# Apparent activation energy of holes in partly compensated p-GaN: limits and scaling

The apparent activation energy of the hole density $p$ is defined as

$$E_{\rm app}=-\frac{d\ln p}{d(1/kT)},$$

with the doping, the acceptor level and the effective mass held fixed. It equals the acceptor energy $E_A$ only under conditions that this guide derives. At each **Predict**, stop and write down your answer before reading on.

## 1. The model

A uniform layer contains $N_A$ single acceptors and $N_D$ single donors per volume, with $0<N_D<N_A$. The acceptor level lies $E_A$ above the valence band edge. The premises are full ionisation of the donors, Boltzmann statistics for the holes, and an electron density that can be left out of the charge balance.

With $g$ the acceptor degeneracy factor, the occupation statistics give

$$N_A^-=\frac{N_A}{1+p/K},\qquad K=\frac{N_v}{g}e^{-E_A/kT},\qquad N_v=2\left(\frac{2\pi m_h kT}{h^2}\right)^{3/2}.$$

Neutrality requires $p+N_D=N_A^-$. Multiplying out,

$$\frac{p\,(p+N_D)}{N_A-N_D-p}=K.$$

**Predict:** which terms appear when you take the logarithm and differentiate?

The left side gives $d\ln p$ times a bracket. On the right, $K\propto T^{3/2}e^{-E_A/kT}$ gives $-d\ln K/d(1/kT)=E_A+\tfrac32kT$. Hence

$$E_{\rm app}=\frac{E_A+\tfrac32kT}{1+\dfrac{p}{p+N_D}+\dfrac{p}{N_A-N_D-p}}.$$

The second term of the denominator measures the holes' share of the ionised acceptors' charge. The third measures the depletion of neutral acceptors.

## 2. Dimensional analysis

The four quantities $p,N_A,N_D,K$ are all densities, so three ratios describe them:

$$x=\frac p{N_A},\qquad r=\frac{N_D}{N_A},\qquad \kappa=\frac K{N_A}.$$

Neutrality becomes $x(x+r)=\kappa(1-r-x)$, which fixes $x$ in terms of $\kappa$ and $r$. Write $S=d\ln x/d\ln\kappa$ at fixed $r$. Then $E_{\rm app}=(E_A+\tfrac32kT)\,S$.

Temperature enters through $t=E_A/kT$ and one more ratio:

$$\kappa=\nu\,t^{-3/2}e^{-t},\qquad \nu=\frac{2}{gN_A}\left(\frac{2\pi m_hE_A}{h^2}\right)^{3/2}.$$

So $E_{\rm app}/E_A=(1+\tfrac{3}{2t})\,S$ depends on $r$, $\nu$ and $t$.

**Predict:** does $S$ need both $\kappa$ and $r$ separately?

The positive root of the quadratic is

$$x=\tfrac12\left[D-\kappa-r\right],\qquad D=\sqrt{(\kappa-r)^2+4\kappa}.$$

Differentiating the quadratic gives $(2x+r+\kappa)\,dx=(1-r-x)\,d\kappa$, and $2x+r+\kappa=D$. Using neutrality once more,

$$S=\frac{\kappa(1-r-x)}{xD}=\frac{x+r}{D}=\frac12\left[1-\frac{\kappa-r}{D}\right].$$

Since $D=2\sqrt\kappa\sqrt{1+y^2}$ with the $y$ below, a single variable suffices:

$$S=\frac12\left[1-\frac{y}{\sqrt{1+y^2}}\right],\qquad y=\frac{\kappa-r}{2\sqrt\kappa}=\frac{K-N_D}{2\sqrt{KN_A}}.$$

Two samples with different doping but equal $y$ have the same $S$.

## 3. Small and large $\kappa$

**Small $\kappa$ at fixed $r$.** To first order, neutrality gives $x\simeq\kappa(1-r)/r$. Inserting this in the denominator of Section 1,

$$S\simeq1-\frac xr-\frac{x}{1-r}=1-\frac{\kappa}{r^2}.$$

The full slope therefore requires $K\ll N_D^2/N_A$. This makes $p$ small against both $N_D$ and $N_A-N_D$.

**Predict:** what happens to $S$ if $\kappa$ is replaced by $r^2/\kappa$?

The variable $y$ changes sign, so

$$S(r^2/\kappa)=1-S(\kappa).$$

On a logarithmic axis of $K$, the curve is antisymmetric about the point $K=N_D$, $S=\tfrac12$.

**Large $\kappa$ at fixed $r$.** The symmetry turns the small-$\kappa$ result into $S\simeq1/\kappa$. The holes approach the density $N_A-N_D$, and the apparent energy falls.

**The intermediate window.** For $|y|\ll1$, $S\simeq\tfrac12-\tfrac y2$, or

$$S\simeq\frac12+\frac{r}{4\sqrt\kappa}-\frac{\sqrt\kappa}{4}.$$

If $r^2\ll\kappa\ll1$, both corrections are small and $p\simeq\sqrt{KN_A}$. This is the regime $N_D\ll p\ll N_A$, where the apparent energy is $E_A/2$ apart from the prefactor term.

## 4. Weak and strong compensation

At fixed $\kappa$, $\partial y/\partial r=-1/(2\sqrt\kappa)$. The chain rule gives

$$\frac{\partial S}{\partial r}=\frac{1}{4\sqrt\kappa\,(1+y^2)^{3/2}}>0.$$

**Predict:** does more compensation raise or lower the apparent energy at fixed $T$ and $N_A$?

It raises it. The two ends are

$$r\to0:\quad S\simeq\frac12\left[1-\sqrt{\frac{\kappa}{\kappa+4}}\right]+\frac{2r}{\sqrt\kappa(\kappa+4)^{3/2}},$$

$$r\to1:\quad S\simeq\frac1{1+\kappa}-\frac{2\kappa(1-r)}{(1+\kappa)^3}.$$

For small $\kappa$, the first expansion also needs $r\ll\sqrt\kappa$, so that the change in $y$ is small.

## 5. Low and high temperature

As $t\to\infty$ at fixed $r$ and $\nu$, $\kappa$ vanishes exponentially. The leading correction to $E_A$ then comes from the band prefactor:

$$E_{\rm app}\simeq E_A+\tfrac32kT.$$

**Predict:** which power of $T$ should divide $p$ before the slope is read?

Dividing by $T^a$ subtracts $akT$ from the apparent energy. Thus $a=\tfrac32$ recovers $E_A$ in the full-slope regime, and $a=\tfrac34$ recovers $E_A/2$ where $S=\tfrac12$.

For $t\to0$ within the same premises, $S\simeq1/\kappa$ and

$$\frac{E_{\rm app}}{E_A}\simeq\frac{3\sqrt t}{2\nu}\left(1+\frac{5t}{3}\right).$$

The hole density saturates, and the apparent energy tends to zero as $T^{-1/2}$.

## 6. Where the crossovers lie

Setting $y=0$ gives the midpoint:

$$S=\tfrac12\quad\text{at}\quad K=N_D,\qquad p=\sqrt{N_AN_D}-N_D.$$

There the two fractions in the denominator are $1-\sqrt r$ and $\sqrt r$. Their sum is 1 for every $r$ between 0 and 1.

**Predict:** does $S=\tfrac12$ prove that $p\gg N_D$?

No. At the midpoint $p/N_D=1/\sqrt r-1$, which is large only for weak compensation. For stronger compensation, depletion of neutral acceptors supplies more of the reduction. A value of one half can therefore be a point on a falling curve instead of a plateau.

To measure the width of the transition, take $S=\tfrac34$ and $S=\tfrac14$, which correspond to $y=\mp1/\sqrt3$. Solving $\kappa-2y\sqrt\kappa-r=0$ gives

$$\kappa_{3/4}=\left(\sqrt{r+\tfrac13}-\tfrac1{\sqrt3}\right)^2,\qquad \kappa_{1/4}=\left(\sqrt{r+\tfrac13}+\tfrac1{\sqrt3}\right)^2.$$

For $r\to0$ these tend to $\tfrac34r^2$ and $\tfrac43$, so their ratio grows as $16/(9r^2)$. For $r\to1$ the ratio falls to 9.

The midpoint temperature follows from $\nu t^{-3/2}e^{-t}=r$. Raising this to the power $\tfrac23$ and using the Lambert function $W$, defined by $W(z)e^{W(z)}=z$,

$$t_{1/2}=\frac32\,W\!\left[\frac23\left(\frac{\nu}{r}\right)^{2/3}\right],\qquad T_{1/2}=\frac{E_A}{k\,t_{1/2}}.$$

## 7. Numbers for Mg-implanted GaN

The setting is a layer at 400 K with 60 percent compensation, meaning $r=$ 0.6. The assumed model parameters are $N_A=$ 10¹⁹ cm⁻³ active acceptors, $E_A=$ 0.2 eV, $g=$ 4 and $m_h=$ 1.5 $m_e$. The energies and densities below are results of this model.

**Predict:** will the apparent energy be above or below $E_A$?

| Quantity | Value |
|---|---:|
| $N_v$ | 7.10 × 10¹⁹ cm⁻³ |
| $K$ | 5.36 × 10¹⁶ cm⁻³ |
| $p$ | 3.52 × 10¹⁶ cm⁻³ |
| $S$ | 0.985 |
| $\tfrac32kT$ | 0.0517 eV |
| $E_{\rm app}$ | 0.248 eV |

It is above $E_A$, because the prefactor term outweighs the reduction by $S$. Dividing $p$ by $T^{3/2}$ leaves a slope energy of 0.196 eV.

Two premises can be checked. The ratio $p/N_v$ is 4.96 × 10⁻⁴, which supports Boltzmann statistics. For the electrons, take the compiled band gap of 3.44 eV (300 K; Wing 2021), assume that it holds at 400 K, and assume an electron mass of 0.2 $m_e$. Mass action then gives $n/p=$ 9.00 × 10⁻³⁹, so the electrons can be left out.

**Predict:** can this layer reach the regime $N_D\ll p\ll N_A$ on heating?

It cannot. Neutrality limits $p$ to less than $N_A-N_D=$ 4.00 × 10¹⁸ cm⁻³, which is below $N_D=$ 6.00 × 10¹⁸ cm⁻³. The factor $S$ still passes through one half, at a model temperature of 965 K. Of the two fractions that sum to 1 there, acceptor depletion supplies 0.775.

Before that, $E_{\rm app}$ crosses $E_A$ at 784 K. At this crossing the two fractions in the denominator add up to $\tfrac32kT/E_A$.

At fixed 400 K and fixed $r$, the crossovers can also be expressed as acceptor densities, $N_A=K/\kappa$:

| $S$ | $\kappa$ | $N_A$ (cm⁻³) |
|---|---:|---:|
| 3/4 | 0.151 | 3.55 × 10¹⁷ |
| 1/2 | 0.6 | 8.93 × 10¹⁶ |
| 1/4 | 2.38 | 2.25 × 10¹⁶ |

The assumed $N_A$ lies above all three densities, on the full-slope side.

## 8. Final self-test

Keep the acceptors and the temperature, but lower the compensation ratio to an assumed $r=$ 0.001. **Predict** the new apparent energy from $y$ before reading the result.

Now $y=$ 0.0298, which gives $S=$ 0.485 and $E_{\rm app}=$ 0.122 eV. The ratio $\kappa_{1/4}/\kappa_{3/4}$ is 1.78 × 10⁶, compared with 15.8 for the compensated layer. The same acceptor level thus gives two different slopes at the same temperature. To extract $E_A$ from a measured slope, divide $E_{\rm app}$ by $S$ and subtract $\tfrac32kT$.

$S$ is plotted against $\kappa=K/N_A$ at fixed $r=$ 0.6 and $r=$ 0.001, with a vertical line at the value $\kappa=$ 0.00536 that both layers share at 400 K. The weakly compensated curve has a broad plateau near one half, and the line crosses it there. The strongly compensated curve is still close to one at the line and later falls through one half without a plateau.

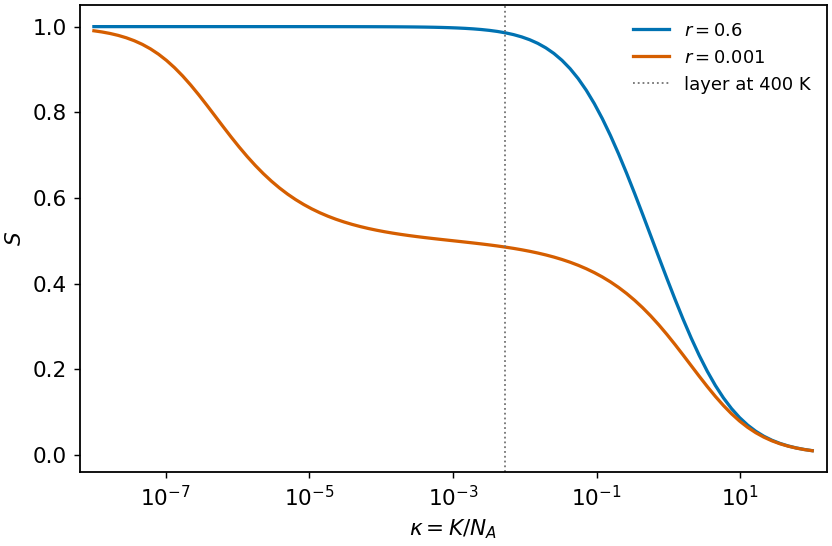

